# The path-integral band tail for correlated disorder

Dear colleague,

An electron in a smooth Gaussian random potential has a variational band tail whose logarithm bends from a square-root law near the edge to a quadratic law far below it. Between the two lies an inflection, and there the density of states follows an Urbach exponential. I derive the tail below, then use it to turn a tail slope into a strength of disorder.

## Premises and conventions

1. One electron of effective mass $m$ moves in three dimensions with $H=-\frac{\hbar^2}{2m}\nabla^2+V(\mathbf r)$.
2. $V$ is a Gaussian random field with zero mean and covariance
$$\langle V(\mathbf r)V(\mathbf r')\rangle=W(\mathbf r-\mathbf r'),\qquad W(\mathbf r)=\xi e^{-r^2/L^2}.$$
Thus $\xi$ is an energy squared and $\sqrt\xi$ is the rms potential.
3. Energies are counted from the edge of the band in the mean potential, and the tail has $E<0$. I write
$$E_L=\frac{\hbar^2}{2mL^2},\qquad \nu=\frac{|E|}{E_L}.$$
4. The leading exponent is sought for $\xi\to0$ at fixed $E_L$ and $\nu$. Terms in $\ln\rho$ that grow no faster than $\ln(E_L^2/\xi)$ are dropped, so no prefactor is obtained.

## Step 1: average over the disorder

Let $\rho(E)$ be the averaged density of states per volume. Its Laplace transform is the averaged partition function per volume,
$$Z(\beta)=\int\rho(E)e^{-\beta E}dE .$$
As a path integral, $Z$ runs over closed paths $\mathbf x(\tau)$ of duration $\theta=\hbar\beta$. The potential enters as $\exp(-\frac1\hbar\int_0^\theta V(\mathbf x(\tau))\,d\tau)$. The integral in this exponent is a Gaussian variable of zero mean, and for such a variable $\langle e^{-X}\rangle=e^{\langle X^2\rangle/2}$. The paths therefore have weight $e^{-S/\hbar}$ with
$$S=\int_0^\theta\frac m2\dot{\mathbf x}^2d\tau-\frac1{2\hbar}\int_0^\theta\!\!\int_0^\theta W(\mathbf x(\tau)-\mathbf x(\sigma))\,d\tau\,d\sigma .$$
Averaging has produced an attraction of the path to itself.

## Step 2: the harmonic trial action

Replace the attraction by a harmonic one of frequency $\omega$:
$$S_0=\int_0^\theta\frac m2\dot{\mathbf x}^2d\tau+\frac{m\omega^2}{4\theta}\int_0^\theta\!\!\int_0^\theta|\mathbf x(\tau)-\mathbf x(\sigma)|^2d\tau\,d\sigma .$$
With $\bar{\mathbf x}$ the time average of the path, expanding the square turns the second term into $\frac{m\omega^2}2\int_0^\theta|\mathbf x-\bar{\mathbf x}|^2d\tau$. The path is bound to its own centre, and the centre is free to lie anywhere.

Expand $\mathbf x-\bar{\mathbf x}$ in Fourier modes of frequency $\Omega_n=2\pi n/\theta$, $n\neq0$. Each mode is Gaussian. With $y=\omega\theta/2$, the correlation of one Cartesian component at time separation $u$, $0\le u\le\theta$, is
$$C(u)=\frac1{m\beta}\sum_{n\ne0}\frac{e^{i\Omega_nu}}{\Omega_n^2+\omega^2}
=\frac{\hbar}{2m\omega}\frac{\cosh(y-\omega u)}{\sinh y}-\frac1{m\beta\omega^2}.$$
The mean square displacement of one component is $D(u)=2[C(0)-C(u)]$, or
$$D(u)=\frac{\hbar}{m\omega}\,\frac{\cosh y-\cosh(y-\omega u)}{\sinh y}.$$
The ratio of the mode determinants to those of a free particle gives
$$Z_0=\left(\frac{m}{2\pi\hbar^2\beta}\right)^{3/2}\left(\frac{y}{\sinh y}\right)^3 .$$

## Step 3: the bound on the partition function

The weight $e^{-S_0/\hbar}$ is positive, so Jensen's inequality gives $Z\ge Z_0\exp(-\langle S-S_0\rangle_0/\hbar)$. Two averages are needed.

The harmonic term contributes
$$\frac{m\omega^2}{2\hbar}\,3\theta\,C(0)=\frac32\,(y\coth y-1).$$
For the disorder term, each component of $\mathbf x(\tau)-\mathbf x(\sigma)$ is Gaussian with variance $D$, and a Gaussian integral gives
$$\langle W\rangle_0=\xi\left(1+\frac{2D}{L^2}\right)^{-3/2}.$$
Hence
$$\ln Z\ge\ln Z_0+\frac32(y\coth y-1)+\frac{\beta\xi}{2\hbar}\int_0^\theta\left(1+\frac{2D(u)}{L^2}\right)^{-3/2}du .$$

Step 4 will show that the relevant $\beta$ grows as $1/\xi$. Then $y\to\infty$ at fixed $\omega$, and the terms simplify:

- $\ln Z_0$ tends to $-3y$ plus logarithms, and the harmonic term tends to $+\frac32y$ plus a constant. Their sum is $-\frac32y=-\frac34\beta\hbar\omega$.
- Away from the two ends of the interval, $D$ equals $a^2=\hbar/(m\omega)$ up to exponentially small terms. The ends change the integral by a constant of order $1/\omega$. Multiplied by $\beta\xi/\hbar$, this stays bounded.

With $x=a^2/L^2$ the bound becomes
$$\ln Z\ge-\beta K+\tfrac12\beta^2Q+\dots,\qquad K=\tfrac34\hbar\omega=\frac{3E_L}{2x},\qquad Q=\frac{\xi}{(1+2x)^{3/2}},$$
where the dots are terms dropped by premise 4.

## Step 4: from the partition function to the tail

The leading factor is the Laplace transform of a Gaussian:
$$\int_{-\infty}^{\infty}\frac{e^{-(E-K)^2/2Q}}{\sqrt{2\pi Q}}\,e^{-\beta E}dE=e^{-\beta K+\beta^2Q/2}.$$
Each trial frequency thus supplies a trial density with exponent $-(|E|+K)^2/2Q$. Its integrand at energy $E$ is stationary for $\beta=(|E|+K)/Q$, which grows as $1/\xi$, as Step 3 required.

A bound on a Laplace transform is not yet a bound on the density at one energy, so the choice of $\omega$ needs its own argument. Take the oscillator ground state $\psi\propto e^{-r^2/2a^2}$.

- Its kinetic energy is $3\hbar^2/(4ma^2)=K$.
- Its potential energy $\int\psi^2V\,d^3r$ is a Gaussian variable of zero mean. The variance is the mean of $W$ between two independent points drawn from $\psi^2$. Each component of their separation has variance $a^2$, so the result is $Q$.

The probability that $\langle\psi|H|\psi\rangle$ lies below $E$ is therefore $\frac12\mathrm{erfc}\big[(|E|+K)/\sqrt{2Q}\big]$. Put $\psi$, smoothly cut off, into a large box with Dirichlet walls. As the box grows, the mean and variance approach $K$ and $Q$. By the Rayleigh–Ritz principle the box has a level below $E$ whenever $\langle\psi|H|\psi\rangle<E$. Dividing all space into such boxes cannot increase the number of levels below $E$. The integrated density of states per volume, $N(E)$, thus obeys
$$\ln N(E)\ge-\frac{(|E|+K)^2}{2Q}+\dots$$
for every $\omega$. The best member of the family is the one with the largest right-hand side. I take that best bound as the variational estimate of $N$. Differentiating it with respect to $E$ gives $\rho$ with the same leading exponent.

## Step 5: optimise the trial frequency

In scaled form,
$$\ln\rho=-\frac{E_L^2}{2\xi}\,b(\nu),\qquad b(\nu)=\min_{x>0}\left(\nu+\frac3{2x}\right)^2(1+2x)^{3/2}.$$
The function to be minimised diverges at both ends of $x>0$. Setting its logarithmic derivative to zero gives
$$\frac{3/x^2}{\nu+3/(2x)}=\frac3{1+2x}\quad\Longrightarrow\quad\nu x^2-\frac x2-1=0 .$$
This quadratic has one positive root, which is the minimum. With $s=\sqrt{1+16\nu}$, so that $\nu=(s^2-1)/16$, the root is
$$x=\frac{1+s}{4\nu}=\frac4{s-1}.$$
Then
$$\nu+\frac3{2x}=\frac{(s-1)(s+7)}{16},\qquad 1+2x=\frac{s+7}{s-1},$$
and substitution yields
$$\boxed{\;\ln\rho(E)=-\frac{E_L^2}{2\xi}\,b(\nu),\qquad b(\nu)=\frac{(s-1)^{1/2}(s+7)^{7/2}}{256}\;}$$

## Step 6: the local exponent and the Urbach regime

Since $d\nu/ds=s/8$, differentiation gives
$$b'(\nu)=\frac{(s+7)^{5/2}}{8(s-1)^{1/2}},\qquad n(\nu)=\frac{d\ln b}{d\ln\nu}=\frac{2(s+1)}{s+7}.$$
The local exponent $n$ rises from $1/2$ at $\nu\to0$, where $b\to16\nu^{1/2}$, to $2$ at $\nu\to\infty$, where $b\to\nu^2$.

On a semilogarithmic plot, a straight tail needs a stationary slope, $b''=0$. From
$$\frac{d\ln b'}{ds}=\frac5{2(s+7)}-\frac1{2(s-1)}=0$$
one finds $s=3$, hence $\nu=1/2$. The derivative is negative below this point and positive above it, so $b'$ has its minimum there:
$$b'(1/2)=\frac{25\sqrt5}2 .$$
The quadratic term of the Taylor series vanishes at the inflection, and $\ln\rho$ is linear in $E$ up to cubic terms. At this point $n=4/5$. The value $n=1$ is reached at $\nu=3/2$, so an Urbach line is not the same thing as $n=1$.

The plot below shows the scaled exponent $-b(\nu)$, starting a little below the edge, together with its tangent at the inflection $\nu=1/2$. The tail follows this Urbach line closely around the inflection and crosses it there. It lies above the line on the shallow side and falls below it on the deep side.

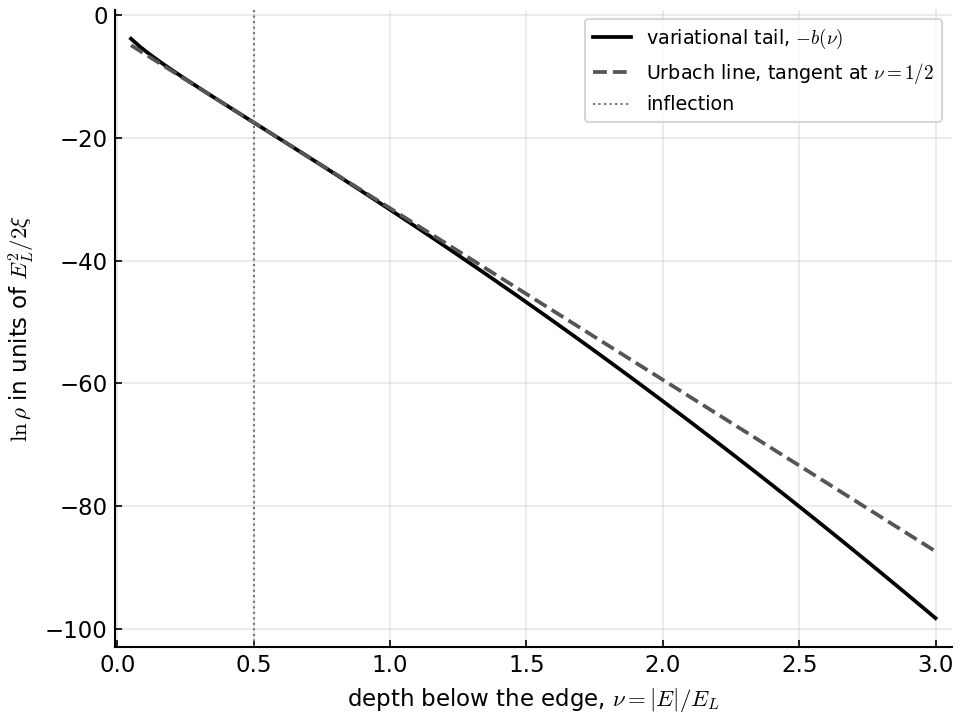

Define the Urbach energy by $1/E_U=d\ln\rho/dE$ at the inflection. Because $E=-\nu E_L$,
$$\frac1{E_U}=\frac{E_L}{2\xi}\,b'(1/2)\quad\Longrightarrow\quad E_U=\frac{4}{25\sqrt5}\,\frac{\xi}{E_L}=\frac{\xi}{14.0\,E_L}.$$

## Step 7: the white-noise end

For $\nu\to0$ the optimal width obeys $x\to1/(2\nu)$, so the state is much wider than $L$. The disorder then enters through its integral $\gamma=\int W\,d^3r=\pi^{3/2}\xi L^3$. Inserting $b\to16\nu^{1/2}$ gives
$$\ln\rho\to-c\,\frac{(\hbar^2/2m)^{3/2}|E|^{1/2}}{\gamma},\qquad c=8\pi^{3/2}=44.5.$$

The argument of Step 4 accepts any normalised state, which lets us test the Gaussian shape. Let $k=\int|\nabla\psi|^2d^3r$ and $f=\int\psi^4d^3r$. Stretching the lengths of $\psi$ by $1/\lambda$ changes the exponent to
$$\frac{\big(|E|+\frac{\hbar^2}{2m}\lambda^2k\big)^2}{2\gamma\lambda^3f}.$$
It is smallest when the kinetic energy is $3|E|$, and its coefficient is then
$$c[\psi]=\frac8{3\sqrt3}\,\frac{k^{3/2}}f .$$
For a spherical state $\psi\propto u(r)/r$, normalisation included, this reads
$$c[\psi]=\frac{32\pi}{3\sqrt3}\,\frac{\left(\int_0^\infty u'^2dr\right)^{3/2}\left(\int_0^\infty u^2dr\right)^{1/2}}{\int_0^\infty u^4r^{-2}dr}.$$
The Gaussian returns $8\pi^{3/2}$. The choice $u=\tanh(5r/2)/\cosh r$, with $r$ in arbitrary units, gives $c=37.81$. A smaller $c$ is a better lower bound on $N$. The Gaussian coefficient is 17.8 % above this value, and therefore at least that far above the minimum over all states.

## Illustration: a conduction tail of 25 meV

Take a model of a conduction tail in hydrogenated amorphous silicon, with the slope at the inflection set to $E_U=25$ meV. The model needs two further parameters: an assumed correlation length $L=0.3$ nm and an assumed mass ratio $m/m_e=1$. The results belong to this model.

**Energy scale.** $E_L=\hbar^2/2mL^2=423$ meV.

**Strength of disorder.** Inverting the Urbach relation,
$$\xi=\frac{25\sqrt5}4\,E_LE_U,\qquad\sqrt\xi=385\ \text{meV}.$$

**Position and size of the state.** The inflection lies $E_L/2=212$ meV below the mean-potential edge. There $x=2$, so $a=\sqrt2\,L=0.424$ nm.

**The large parameter.** At the inflection $\hbar\omega=2E_L/x=E_L$. The stationary $\beta$ equals $d\ln\rho/dE=1/E_U$, so $\beta\hbar\omega=E_L/E_U=16.9$. Since $b/b'=5/8$ at this point, the exponent is $\ln\rho=-\frac58E_L/E_U=-10.6$.

**Extent of the Urbach regime.** Let the logarithmic slope be at most 1.1 times its minimum. Solving $b'(\nu)=1.1\,b'(1/2)$ on either side of the inflection gives these limits:

| Limit | $\nu$ | Depth $\lvert E\rvert$ (meV) | $b(\nu)$ |
|---|---:|---:|---:|
| Shallow | 0.175 | 74.0 | 8.15 |
| Deep | 1.40 | 591 | 43.5 |

Between them the exponential factor of $\rho$ falls by
$$\frac{E_L^2}{2\xi\ln10}\,\big[b(\nu_{\rm deep})-b(\nu_{\rm shallow})\big]=9.31\ \text{decades}.$$
In this model, a tail slope of 25 meV thus corresponds to an rms potential of 385 meV.